# Apparent stress exponent of the hyperbolic-sine creep law

## Statement

Let the steady creep rate be

$$\dot\varepsilon=A\,[\sinh(\alpha\sigma)]^{n}\,e^{-Q/RT},$$

with $\sigma,\alpha,n,A>0$ and with $A,\alpha,n,Q$ independent of stress. At fixed temperature $T$, with $x=\alpha\sigma$, the apparent stress exponent is

$$m\equiv\frac{\partial\ln\dot\varepsilon}{\partial\ln\sigma}=n\,x\coth x .$$

It increases with stress and satisfies

$$n x\,(1+2e^{-2x})\;<\;m\;<\;n\left(1+\frac{x^2}{3}\right).$$

The right-hand bound is the low-stress form with its leading correction, and the left-hand bound is the high-stress one. The limiting forms $n$ and $nx$ cross at $\sigma_c=1/\alpha$.

## Scaling

$A$ is a rate, $\alpha$ an inverse stress and $Q/RT$ a pure number, so $\dot\varepsilon/A$ depends on $x$, $n$ and $Q/RT$.

| Parameter | Small | Large |
|---|---|---|
| $\sigma$ at fixed $\alpha$, or $\alpha$ at fixed $\sigma$ | $m\to n$ | $m/(nx)\to1$ |
| $n$ at fixed $x$ | $m\propto n$ | $m\propto n$ |
| $A$, $Q$, $T$ at fixed $x$, $n$ | $m$ unchanged | $m$ unchanged |

## Numbers

Take a model solder of tin with 3.5 wt% silver at 100 °C and 20 MPa. The assumed parameters at this temperature are $\alpha=$ 0.06 MPa⁻¹ and $n=$ 5. Then $\sigma_c=$ 16.7 MPa, $x=$ 1.20 and $m=$ 7.20. The table adds one lower and one higher stress.

| $\sigma$ (MPa) | $x$ | Lower bound | $m$ | Upper bound |
|---|---|---|---|---|
| 5 | 0.300 | 3.146 | 5.149 | 5.150 |
| 20 | 1.20 | 7.089 | 7.197 | 7.400 |
| 40 | 2.40 | 12.198 | 12.199 | 14.600 |

## Proof

**Slope.** Taking logarithms relative to fixed reference units,

$$\ln\dot\varepsilon=\ln A+n\ln\sinh(\alpha\sigma)-\frac{Q}{RT}.$$

Applying $\sigma\,\partial/\partial\sigma$ removes the first and last terms and gives $m=n\alpha\sigma\coth(\alpha\sigma)$. Moreover,

$$\frac{d(x\coth x)}{dx}=\frac{\sinh 2x-2x}{2\sinh^2x}>0,$$

so $m$ increases with stress.

**Low stress.** The partial-fraction series $x\coth x=1+2x^2\sum_{k\ge1}(x^2+k^2\pi^2)^{-1}$ and $\sum_{k\ge1} k^{-2}=\pi^2/6$ give

$$E_s\equiv1+\frac{x^2}{3}-x\coth x=2\sum_{k=1}^{\infty}\frac{x^4}{k^2\pi^2(x^2+k^2\pi^2)}>0 .$$

Since $\sum_{k\ge1} k^{-4}=\pi^4/90$, $E_s\to x^4/45$ to leading order as $x\to0$.

**High stress.** From $\coth x=1+2e^{-2x}/(1-e^{-2x})$,

$$E_l\equiv x\coth x-x(1+2e^{-2x})=\frac{x\,e^{-3x}}{\sinh x}>0 .$$

**Crossovers.** Equating $n$ and $nx$ gives $x=1$, where $m/n=\coth 1=$ 1.31. For the corrected forms, $E_s$ rises from 0 without bound, while $E_l$ falls from 1 to 0. Their errors are therefore equal at a single point, $x_e=$ 1.11, or 18.4 MPa in the model. The stress of 20 MPa lies above it, so the corrected high-stress form has the smaller error there.

The exact exponent $m$ is compared with its corrected low-stress and high-stress forms as a function of stress, at fixed $\alpha=$ 0.06 MPa⁻¹ and $n=$ 5. The high-stress form falls well below $m$ at small $\sigma$, and the low-stress form rises well above it at large $\sigma$. At the marked stress of 18.4 MPa, $m$ lies midway between the two.

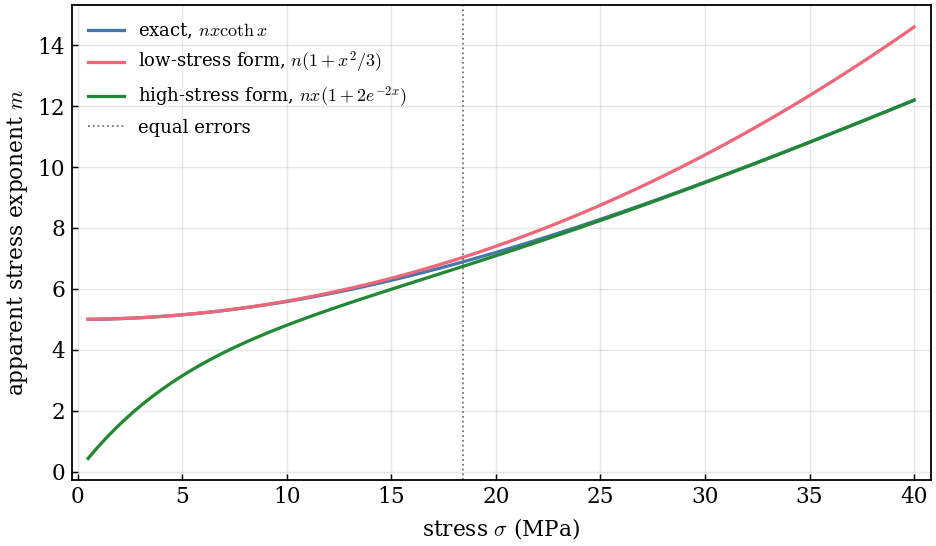

The limiting rate laws themselves do not cross. Their ratio, high-stress to low-stress, is $[e^x/(2x)]^n$, whose minimum, at $x=1$, is $(e/2)^n>1$. At that point their logarithmic slopes are equal.